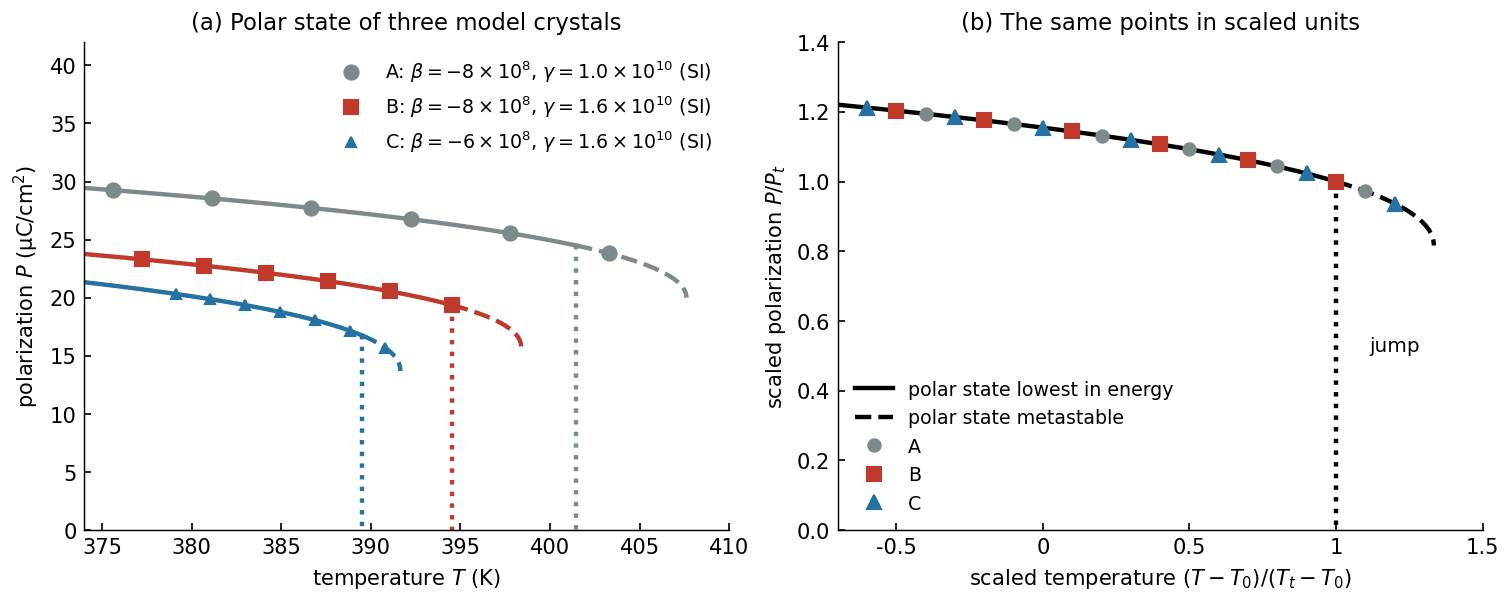

**Claim:** The larger the polarization jump at a first-order ferroelectric transition, the further the polar state can be superheated.

**What limits it:** the dashed stretch in panel (b). Panel (a) seems to support the claim: from grey to red to blue, the dotted jumps get shorter and the dashed stretches, whose widths along the temperature axis give the superheating range, get narrower. Panel (b) shows what sets that range, and it isn't the jump.

The curves are minima of a Landau energy, $F=\frac a2P^2+\frac\beta4P^4+\frac\gamma6P^6$, with $a=a_0(T-T_0)$ and the same $a_0$ and $T_0=383$ K for all three model crystals. At the equal-energy temperature $T_t$, the polarization jumps by $P_t$, where

$$P_t^2=\frac{3|\beta|}{4\gamma},\qquad T_t-T_0=\frac{3\beta^2}{16a_0\gamma}.$$

Follow the black dashed curve in panel (b) from the jump to its end: the overshoot is one third of a scaled unit for every crystal. The superheating range is therefore $(T_t-T_0)/3$, which scales as $\beta^2/\gamma$, while the jump scales as $\sqrt{|\beta|/\gamma}$. Two crystals can share one of these combinations and differ in the other.

**Now add a crystal D**, with both $\beta$ and $\gamma$ half those of A. Its jump is as tall as the grey one, because $|\beta|/\gamma$ is unchanged. But $\beta^2/\gamma$ is halved, so its dashed stretch is half as wide as A's: about 3.1 K instead of 6.2 K. The red stretch spans about 3.8 K, so D has a larger jump than B and a narrower range. The ordering seen among A, B and C has failed.

These ranges end where a uniform polar state loses stability; a real crystal can transform earlier by nucleation.